# Minimum cell capacitance with a leakage-charge allowance

**Student:** A one-transistor cell stores a bit as charge on a capacitor $C_s$. Some of that charge leaks before the next refresh. How large must $C_s$ be so that the bitline still moves far enough to be read?

**Lecturer:** First we fix the premises.

1. The storage capacitor has a constant capacitance $C_s$ between the storage node and a plate held at a fixed potential $V_p$.
2. The bitline has a constant capacitance $C_b$ to conductors at fixed potentials, taken as ground. It is precharged to $V_{DD}/2$ and then disconnected from the precharge supply.
3. A write or a refresh sets the storage node to $V_{DD}$ for a stored 1 and to $0$ for a stored 0.
4. Between that moment and the next access, a stored 1 loses a charge $q$ with $0\le q\le Q_L$. The allowance $Q_L$ is a positive magnitude, fixed before $C_s$ is chosen.
5. During access the transistor connects the node to the bitline until the current between them has ceased. In that time no net charge enters or leaves the connected pair, and the sense amplifier does not yet drive the bitline.
6. The bitline must move by at least $V_{\min}>0$ from its precharge level.

I write $H=V_{DD}/2$ for the precharge level, so that $V_{DD}=2H$.

## The charge balance

**Student:** You put the plate at $V_p$, and the answer I was told to expect has no $V_p$ in it. Did someone forget it?

**Lecturer:** Let us carry it along and see. Just after the write, the charge on the node side of the capacitor is $C_s(V_{DD}-V_p)$. After the loss of $q$ it is

$$Q_s=C_s(V_{DD}-V_p)-q .$$

The bitline carries $Q_b=C_bH$. When the transistor has connected the two and the current has ceased, both sit at one potential $V_f$. Their total charge is then $C_s(V_f-V_p)+C_bV_f$. By premise 5 it equals the total before the connection:

$$C_s(V_f-V_p)+C_bV_f=C_s(V_{DD}-V_p)-q+C_bH .$$

The term $-C_sV_p$ stands on both sides and cancels. What remains gives

$$V_f=\frac{C_bH+C_sV_{DD}-q}{C_b+C_s}.$$

So $V_p$ was not forgotten: a fixed plate potential has no effect on $V_f$.

**Student:** And the signal is $V_f$?

**Lecturer:** The signal is the movement from the precharge level. Subtract $H$, written over the same denominator:

$$\Delta V=V_f-H=\frac{C_bH+2C_sH-q-C_bH-C_sH}{C_b+C_s}=\frac{C_sH-q}{C_b+C_s}.$$

The two terms $C_bH$ cancel, and one of the two terms $C_sH$ survives.

**Student:** I don't trust that. The transistor has a resistance, and you have ignored it. Surely a poor transistor passes less charge.

**Lecturer:** Then let us compute the charge that passes. Give the channel a constant resistance $R$, and let $u=V_s-V_b$ be the difference between the node and bitline potentials. The current from node to bitline is $i=u/R$, and

$$C_s\frac{dV_s}{dt}=-i,\qquad C_b\frac{dV_b}{dt}=i .$$

Divide each equation by its capacitance and subtract the second from the first:

$$\frac{du}{dt}=-\frac{u}{R}\left(\frac1{C_s}+\frac1{C_b}\right)=-\frac{u}{\tau},\qquad \tau=\frac{RC_sC_b}{C_s+C_b}.$$

Hence $u=u_0e^{-t/\tau}$. The node starts at $V_{DD}-q/C_s$ and the bitline at $H$, so $u_0=H-q/C_s$. The bitline movement is the charge delivered divided by $C_b$:

$$\Delta V=\frac1{C_b}\int_0^\infty\frac{u_0}{R}e^{-t/\tau}\,dt=\frac{u_0\tau}{RC_b}=\frac{C_s}{C_s+C_b}\left(H-\frac q{C_s}\right)=\frac{C_sH-q}{C_b+C_s}.$$

The resistance cancels. It sets the time constant $\tau$ and leaves the final movement unchanged.

## From the movement to the capacitance

**Student:** Fine. But $q$ can be anything up to $Q_L$. Which value do I use?

**Lecturer:** At fixed $C_s$, the movement falls as $q$ rises, because $q$ enters the numerator with a minus sign. The smallest movement therefore belongs to $q=Q_L$. If the requirement holds there, it holds for every permitted $q$. If it fails there, a permitted loss exists for which the read fails. So the requirement on the cell is

$$\frac{C_sH-Q_L}{C_b+C_s}\ge V_{\min}.$$

The denominator is positive, so multiplying by it keeps the direction of the inequality:

$$C_sH-Q_L\ge C_bV_{\min}+C_sV_{\min}.$$

Collect the terms in $C_s$:

$$C_s\,(H-V_{\min})\ge C_bV_{\min}+Q_L .$$

**Student:** Now divide by the bracket and we are done.

**Lecturer:** What sign does the bracket have?

**Student:** Positive, I suppose. Otherwise the inequality would turn round, and I would get a maximum capacitance.

**Lecturer:** Look at the line before the division. Its right side is positive. If $H\le V_{\min}$, its left side is zero or negative for every positive $C_s$, so no capacitor satisfies it. You would get no solution, rather than a maximum. For $V_{\min}<H$ the bracket is positive and the division gives

$$\boxed{\,C_s\ge C_{\min}=\frac{C_bV_{\min}+Q_L}{V_{DD}/2-V_{\min}},\qquad V_{\min}<\frac{V_{DD}}2\,}$$

Each step can be reversed, so under the premises this condition is both necessary and sufficient.

**Student:** Could a larger capacitor ever hurt? It has more charge, but it also adds to the load.

**Lecturer:** Differentiate the movement at fixed $Q_L$:

$$\frac{d\Delta V}{dC_s}=\frac{H(C_b+C_s)-(C_sH-Q_L)}{(C_b+C_s)^2}=\frac{C_bH+Q_L}{(C_b+C_s)^2}>0 .$$

The movement rises with $C_s$ throughout. As $C_s\to\infty$ it tends to $H$, which it stays below because $C_sH-Q_L<H(C_b+C_s)$. That is the condition $V_{\min}<H$ seen from the other side.

## An objection to the denominator

**Student:** Here is what bothers me. Without leakage I would need

$$C_0=\frac{C_bV_{\min}}{H-V_{\min}}.$$

Leakage takes $Q_L$. The useful voltage of a stored 1 above precharge is $H$. So I add a capacitor $Q_L/H$, which replaces the lost charge. Your formula adds $Q_L/(H-V_{\min})$, which is more. Why pay extra?

**Lecturer:** Put your capacitor $C'=C_0+Q_L/H$ into the movement. The numerator becomes $C'H-Q_L=C_0H$, so your addition does restore the numerator. The denominator has grown, though:

$$\Delta V'=\frac{C_0H}{C_b+C_0+Q_L/H}<\frac{C_0H}{C_b+C_0}=V_{\min}.$$

The last equality is the definition of $C_0$. Your cell misses the requirement for every $Q_L>0$.

**Student:** So the added capacitance is itself a load.

**Lecturer:** Yes, and you can read this from a budget. At the limit of the requirement, the storage node ends at $H+V_{\min}$. Between the write and the end of the access its potential has fallen from $2H$ to $H+V_{\min}$, so the capacitor has given up

$$C_s\bigl(2H-H-V_{\min}\bigr)=C_s(H-V_{\min}).$$

This charge has two destinations: $Q_L$ leaked away, and $C_bV_{\min}$ went to the bitline. Equating the two sides gives the boxed result at equality. Each unit of capacitance supplies $H-V_{\min}$, since it keeps the charge that holds it at $V_{\min}$ above precharge.

## The stored 0

**Student:** All of this is for a 1. A stored 0 starts with the node at $0$. Does it need its own formula?

**Lecturer:** A 0 is degraded by charge that flows in. Let the node gain at most the same magnitude $Q_L$ before access. With the node written to $0$, the balance at the full gain is

$$V_f=\frac{C_bH+Q_L}{C_b+C_s},\qquad V_f-H=-\frac{C_sH-Q_L}{C_b+C_s}.$$

The bitline moves down by the amount it moved up before. Requiring a downward movement of at least $V_{\min}$ gives the same inequality. If the two allowances differ, the larger one sets $C_s$, because $C_{\min}$ rises with $Q_L$.

## What if the loss grows with the capacitor?

**Student:** You fixed $Q_L$ in advance. Suppose a larger capacitor leaks more. Then $Q_L$ depends on the answer.

**Lecturer:** Then premise 4 has changed, and we return to the line before the division. Take a loss proportional to the capacitance, $Q_L=C_s\,d$, where $d$ is the permitted drop of the node voltage. The requirement becomes

$$C_s(H-V_{\min})\ge C_bV_{\min}+C_sd .$$

Move the last term to the left:

$$C_s\ge\frac{C_bV_{\min}}{H-V_{\min}-d},\qquad d<H-V_{\min}.$$

A voltage allowance thus appears in the denominator, while a fixed charge allowance appears in the numerator. For the numerical case we return to a fixed charge.

## A cell at high temperature with a shortened refresh interval

**Student:** My exercise says 85 °C and a refresh interval shortened to 32 ms. Your formula contains neither a temperature nor a time.

**Lecturer:** With the capacitances and voltages given, both enter through $Q_L$. Let the leakage current $i_L(t)$ of the node at the operating temperature satisfy $0\le i_L(t)\le I_L$, and let the time from refresh to access be at most $t_{\rm ref}$. Then

$$q=\int_0^{t}i_L(t')\,dt'\le I_Lt\le I_Lt_{\rm ref},$$

so $Q_L=I_Lt_{\rm ref}$ is a sufficient allowance. The current need not be constant; it must stay below its bound.

**Student:** And where does $I_L$ come from?

**Lecturer:** Here it is a parameter of a model cell, as are the voltages and the bitline capacitance. The results belong to that model.

| Quantity | Value | Status |
|---|---:|---|
| Temperature | 85 °C | given |
| Refresh interval $t_{\rm ref}$ | 32 ms | given |
| Supply $V_{DD}$ | 1.1 V | assumed |
| Bitline capacitance $C_b$ | 60 fF | assumed |
| Required movement $V_{\min}$ | 80 mV | assumed |
| Leakage bound $I_L$ at this temperature | 40 fA | assumed |
| Interval before shortening | 64 ms | assumed |

**Student:** The leakage allowance is $I_Lt_{\rm ref}$, which gives 1.28 fC. The bitline needs $C_bV_{\min}$, which is 4.80 fC. Together that makes 6.08 fC.

**Lecturer:** And each unit of capacitance supplies how much?

**Student:** The precharge level is 0.550 V. Less $V_{\min}$, that leaves 0.470 V. Dividing the charge by this voltage, I get $C_{\min}$ = 12.94 fF.

**Lecturer:** Check it forwards. Before access the leaked node stands at $V_{DD}-Q_L/C_{\min}$, or 1.001 V. Sharing its charge with the bitline gives a common potential of 0.6300 V. The movement from precharge is 80.0 mV, as required. When you round the capacitance for a design, round it upward, since the movement rises with $C_s$.

**Student:** And my shortcut, with $Q_L/H$ added?

**Lecturer:** It gives 12.54 fF and a movement of 77.4 mV, which is below the requirement.

**Student:** One last complaint. The interval was halved, from 64 ms to 32 ms. I expected the capacitor to halve as well.

**Lecturer:** Write the minimum as a function of the interval, with the same current bound:

$$C_{\min}(t_{\rm ref})=\frac{C_bV_{\min}}{H-V_{\min}}+\frac{I_L}{H-V_{\min}}\,t_{\rm ref}.$$

The first term does not depend on the interval. In the model it is 10.21 fF. The second term is proportional to the interval and falls from 5.447 fF to 2.723 fF. The total therefore falls from 15.66 fF to 12.94 fF.

The plot below shows the movement $\Delta V$ of a stored 1 at the full loss $Q_L=I_Lt_{\rm ref}$ against $C_s$, without leakage and for both intervals, with $V_{DD}$ = 1.1 V, $C_b$ = 60 fF and $I_L$ = 40 fA held fixed. Each curve meets the required 80 mV at its own minimum capacitance. Halving the interval moves that crossing halfway back towards the one without leakage, which remains well above zero capacitance.

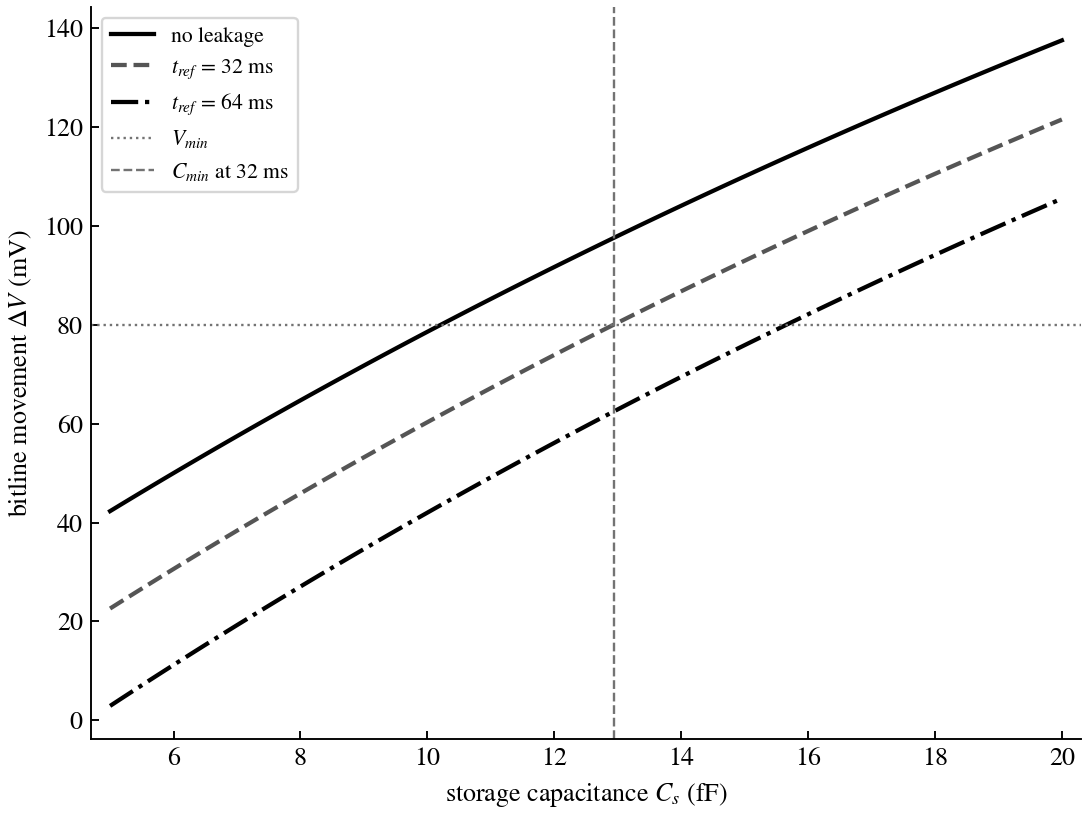

**Student:** So halving the interval halves the part that pays for leakage, and the part that moves the bitline stays.